**Quantum correction of order $\hbar$ for hard spheres, and what it does to freezing**

Dear colleague,

Your question was how far quantum mechanics moves the freezing density of hard spheres when the thermal wavelength is a small fraction of the diameter. To first order in that ratio, the quantum fluid has, at a given temperature, the free energy of a classical one with a larger diameter. I derive the enlargement first and the shift of freezing afterwards.

## Premises and conventions

1. $N$ identical spinless particles of mass $m$ move in a periodic cubic box of volume $V$ and side $L>2\sigma$. Their number density is $\rho=N/V$. The potential is infinite if any pair distance is below $\sigma$ and zero otherwise, so the wavefunction vanishes at contact.
2. The temperature $T$ is fixed, $\beta=1/(k_BT)$, and
$$\Lambda=\frac{h}{\sqrt{2\pi m k_BT}} .$$
At fixed $m$ and $T$, an expansion in $\Lambda$ is an expansion in $\hbar$. The symbol $o(\Lambda)$ means a term that vanishes faster than $\Lambda$.
3. $D$ is the set of allowed configurations $R=(\mathbf r_1,\dots,\mathbf r_N)$, and $|D|$ is its volume. The classical pair function $g(s)$ is averaged over positions and directions: a particle has on average $4\pi\rho s^2g(s)\,ds$ neighbours at distances between $s$ and $s+ds$. It has a finite limit $g(\sigma^+)$ at contact.
4. I expand at fixed $N$ and then let $N$ grow at fixed $\rho$. I assume that the remainder per particle stays $o(\Lambda)$ in this limit, together with its first density derivative.

## Why the usual series gives no answer

For a smooth pair potential $v(s)$, the Wigner–Kirkwood series gives a leading correction to the second virial coefficient proportional to $\hbar^2\int e^{-u}(u')^2s^2\,ds$, with $u=\beta v$. Put in a ramp, $u=(\sigma-s)/a$ for $s<\sigma$ and zero outside, which becomes a hard core as $a\to0$. With $x=\sigma-s$,
$$\int_0^\sigma \frac{e^{-x/a}}{a^2}(\sigma-x)^2dx=\frac{\sigma^2}{a}-2\sigma+2a\left(1-e^{-\sigma/a}\right).$$
This diverges as $a\to0$. The hard-core limit must therefore be taken first, at fixed $\hbar$.

## Step 1: the partition function as a survival probability

The Feynman–Kac formula writes the diagonal density matrix as
$$\langle R|e^{-\beta H}|R\rangle=\Lambda^{-3N}S(R).$$
Here $S(R)$ is the probability that a random closed path from $R$ back to $R$ stays in $D$. Each particle follows an independent Brownian path, conditioned to return, with the free kernel
$$K_t(\mathbf r,\mathbf r')=(\Lambda^2t)^{-3/2}\exp\left[-\frac{\pi|\mathbf r-\mathbf r'|^2}{\Lambda^2t}\right],\qquad 0<t\le1,$$
where $t$ is the fraction of $\beta$ that has elapsed.

Two kinds of terms have been left out, and both are smaller than any power of $\Lambda$ at fixed $N$:

- **Winding.** Paths that wind around the box carry factors of at most $e^{-\pi L^2/\Lambda^2}$. A second periodic image of a pair lies at least $L/2>\sigma$ away, so hitting it is exponentially suppressed too.
- **Exchange.** A permutation other than the identity moves at least two particles, each to the position of another one, which is at least $\sigma$ away. Since the hard core can only lower the kernel, such a term is at most $\Lambda^{-3N}e^{-2\pi\sigma^2/\Lambda^2}$ in magnitude.

The result is thus the same for bosons and fermions at this order, and
$$Z=\frac{\Lambda^{-3N}}{N!}\int_D S(R)\,dR .$$

## Step 2: one pair close to contact

Let $w(s)$ be the probability that the paths of two particles, which start and end at separation $s>\sigma$, come closer than $\sigma$ on the way. The separation vector is the difference of two independent Gaussian paths. Their variances add, so it moves with $\Lambda^2$ replaced by $2\Lambda^2$.

Replace the sphere of radius $\sigma$ for a moment by its tangent plane, at distance $x=s-\sigma$ from the starting point. Motion parallel to the plane factors out. In the normal direction, the kernel that vanishes on the plane is the free kernel minus its mirror image:
$$\frac{1}{\sqrt2\,\Lambda}\left[1-e^{-\pi(2x)^2/(2\Lambda^2)}\right]=\frac{1}{\sqrt2\,\Lambda}\left[1-e^{-2\pi x^2/\Lambda^2}\right].$$
The probability of hitting the plane is therefore $e^{-2\pi x^2/\Lambda^2}$.

The sphere lies wholly behind its tangent plane, so a path that reaches the sphere has crossed the plane. This gives the bound
$$w(\sigma+x)\le e^{-2\pi x^2/\Lambda^2}.\tag{1}$$
Now hold $x/\Lambda$ fixed and let $\Lambda\to0$. Measured in units of $\Lambda$, the sphere grows until it contains any given point behind the plane. A path that touches the plane also passes behind it with probability one, so the bound becomes an equality in this limit. Because the bound is integrable, the limit may be taken under the integral:
$$\int_0^\infty w(\sigma+x)\,dx=\int_0^\infty e^{-2\pi x^2/\Lambda^2}dx+o(\Lambda)=\delta+o(\Lambda),\qquad \boxed{\delta=\frac{\Lambda}{2\sqrt2}}\tag{2}$$

## Step 3: all pairs together

Label pairs by $a$ and $b$, with separations $s_a=\sigma+x_a$ and so on. A path leaves $D$ if at least one pair collides. Let $w_{ab}$ be the probability that both pairs $a$ and $b$ collide. The inclusion–exclusion inequalities give
$$\sum_a w(s_a)-\sum_{a<b}w_{ab}\;\le\;1-S(R)\;\le\;\sum_a w(s_a).$$

The double collisions are of second order. Since $w_{ab}$ exceeds neither $w(s_a)$ nor $w(s_b)$, it does not exceed their geometric mean, and (1) gives
$$w_{ab}\le e^{-\pi x_a^2/\Lambda^2}\,e^{-\pi x_b^2/\Lambda^2}.$$
Two different pairs involve at least three particles. One can therefore pick one particle from each pair and integrate over these two positions independently, with the others held fixed. Each integration runs over a shell of area near $4\pi\sigma^2$ and thickness of order $\Lambda$, so the product is of order $\Lambda^2$.

What remains is the single-pair sum. Its average over $D$ follows from the definition of $g$, with a factor 1/2 because each pair is counted once:
$$\frac{1}{|D|}\int_D\sum_a w(s_a)\,dR=\frac{N\rho}{2}\int_\sigma^\infty 4\pi s^2g(s)w(s)\,ds=2\pi N\rho\sigma^2g(\sigma^+)\,\delta+o(\Lambda).$$
In the last step, $w$ confines $s$ to a layer of thickness of order $\Lambda$, where $s^2g(s)$ tends to its contact value. Hence
$$Z=\frac{\Lambda^{-3N}|D|}{N!}\left[1-2\pi N\rho\sigma^2g(\sigma^+)\,\delta+o(\Lambda)\right].$$
The prefactor is the classical partition function. Taking $-\ln Z/N$ and inserting $\delta$ gives the free-energy correction:
$$\boxed{\frac{\beta\,\Delta A}{N}=\frac{\pi}{\sqrt2}\,\rho\sigma^2\Lambda\,g(\sigma^+)+o(\Lambda)}\tag{3}$$

## Step 4: the enlarged diameter

Now take a purely classical system and raise its diameter from $\sigma$ to $\sigma+\delta$. The allowed volume loses those configurations in which some pair lies between $\sigma$ and $\sigma+\delta$. The counting of Step 3 applies again, with $w(s)$ replaced by 1 inside this shell and 0 outside. The integral of this step function over $x$ is also $\delta$, so the fractional loss is again $2\pi N\rho\sigma^2g(\sigma^+)\delta$ to first order. Therefore
$$A_{\rm quantum}(\sigma)=A_{\rm classical}\!\left(\sigma+\frac{\Lambda}{2\sqrt2}\right)+o(\Lambda)\quad\text{per particle},\tag{4}$$
where the ideal part, with its factor $\Lambda^{-3N}$, is the same on both sides.

At low density $g(\sigma^+)\to1$, and the excess free energy $\beta A_{\rm ex}/N$ tends to $B_2\rho$. With $B_2^{\rm cl}=2\pi\sigma^3/3$, equation (3) gives
$$B_2=B_2^{\rm cl}\left[1+\frac{3\Lambda}{2\sqrt2\,\sigma}+o(\Lambda)\right].$$

## A check in one dimension

Hard rods of length $\sigma$ on a line test both the factor and the limit of large $N$. The separation of two neighbours again meets a flat wall, so the same $\delta$ applies. Classical rods have pressure $\beta p=\rho/(1-\rho\sigma)$, where $\rho$ is now the number per length. Write $\rho'=\rho/(1-\rho\sigma)$. Lengthening the rods by $\delta$ predicts
$$\beta p=\frac{\rho}{1-\rho(\sigma+\delta)}=\rho'+\rho'^2\delta+\dots$$

The quantum problem can be solved separately. For a fixed order of the rods, subtract $(i-1)\sigma$ from the coordinate of rod $i$. This leaves point particles whose wavefunction vanishes when two of them meet, which is the spectrum of free spinless fermions at density $\rho'$. With fugacity $z$,
$$\beta p\Lambda=\int_{-\infty}^{\infty}\ln\left(1+ze^{-\pi t^2}\right)dt=z-\frac{z^2}{2\sqrt2}+\dots,\qquad \rho'\Lambda=z-\frac{z^2}{\sqrt2}+\dots$$
Inverting the second series gives $z=\rho'\Lambda+(\rho'\Lambda)^2/\sqrt2+\dots$, and the first then becomes
$$\beta p=\rho'+\rho'^2\frac{\Lambda}{2\sqrt2}+\dots$$
The two calculations agree.

## Step 5: the shift of freezing

Let classical hard spheres freeze at the reduced density $\nu_f=\rho_f\sigma^3$, where the fluid coexists with a crystal of higher reduced density $\nu_s$. I assume that (4) holds on both the fluid and the crystal branch, that the branches continue smoothly near coexistence, and that both compressibilities there are finite and positive.

Write $\sigma'=\sigma+\delta$ and $\nu=\rho\sigma'^3$. The classical excess free energy per particle depends on density and diameter through $\nu$ alone, because hard spheres have no energy scale and no other length. On either branch, call it $\alpha(\nu)=\beta A_{\rm ex}/N$. Then
$$\frac{\beta A}{V}=\rho\left[\ln(\rho\Lambda^3)-1\right]+\rho\,\alpha(\nu).$$
Differentiation with respect to $\rho$ gives the chemical potential $\mu$, and $p=\rho\mu-A/V$ gives the pressure:
$$\beta\mu=\ln\nu+3\ln\frac{\Lambda}{\sigma'}+\alpha(\nu)+\nu\alpha'(\nu),\qquad \beta p\,\sigma'^3=\nu+\nu^2\alpha'(\nu).$$
The term $3\ln(\Lambda/\sigma')$ is the same in both phases and cancels from the equality of $\mu$. The factor $\sigma'^3$ likewise cancels from the equality of $p$. The two conditions are then those of the classical problem, so coexistence stays at $\nu_f$ and $\nu_s$.

The remainder in (4) does not spoil this at first order. Since $d\mu=dp/\rho$ at fixed $T$, the determinant of the two linearised conditions is proportional to $1/\rho_f-1/\rho_s$, which is nonzero. A change $o(\Lambda)$ in $p$ and $\mu$ thus moves the densities by $o(\Lambda)$.

The quantum system therefore freezes at $\rho_f^{\rm q}=\nu_f/\sigma'^3$ to first order, or
$$\boxed{\rho_f^{\rm q}\sigma^3=\nu_f\left[1-\frac{3\Lambda}{2\sqrt2\,\sigma}\right]+o(\Lambda)}\tag{5}$$
The relative shift does not depend on $\nu_f$.

## Your case

Take $\Lambda/\sigma$ = 0.1, and for the model an assumed classical freezing density $\nu_f$ = 0.94.

- The effective diameter grows by the fraction $\delta/\sigma$ = 0.0354.
- The freezing density changes by the fraction −0.106, that is, it falls by 10.6 %.
- In reduced units the shift is $\Delta(\rho_f\sigma^3)$ = −0.0997, which brings the freezing density $\rho_f^{\rm q}\sigma^3$ from 0.94 down to 0.840.

If you keep the cube, $\nu_f/(1+\delta/\sigma)^3$, instead of expanding it, you get 0.847. The two values differ from second order in $\Lambda/\sigma$ onwards, where this derivation fixes no coefficient. The first-order prediction for your plot is the shift of −0.0997, with the diameter $\sigma$ held at its bare value.

The plot below shows both forms of the freezing density against $\Lambda/\sigma$, with $\nu_f$ = 0.94 held fixed. They leave the classical value with the same slope, and the form with the cube then lies increasingly above the straight line. Only the common initial slope is fixed by the derivation.

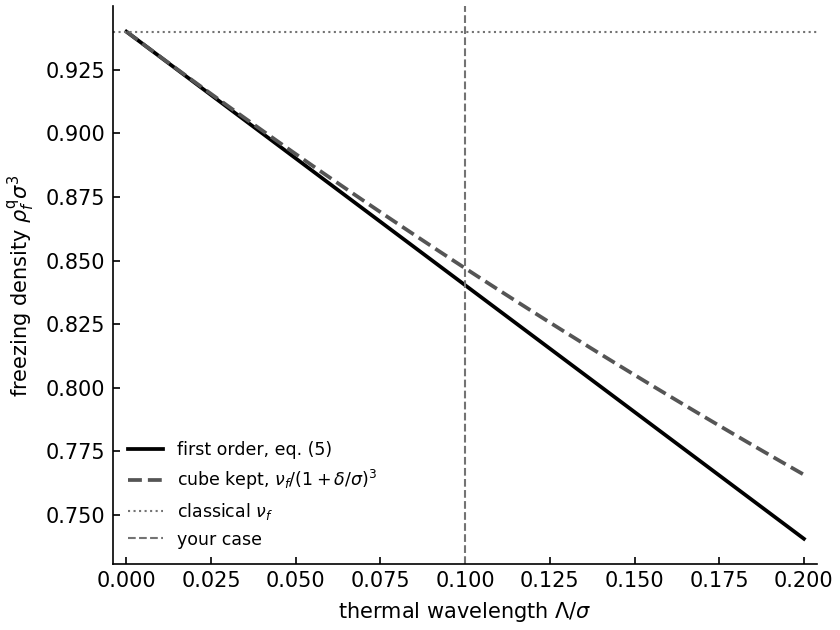

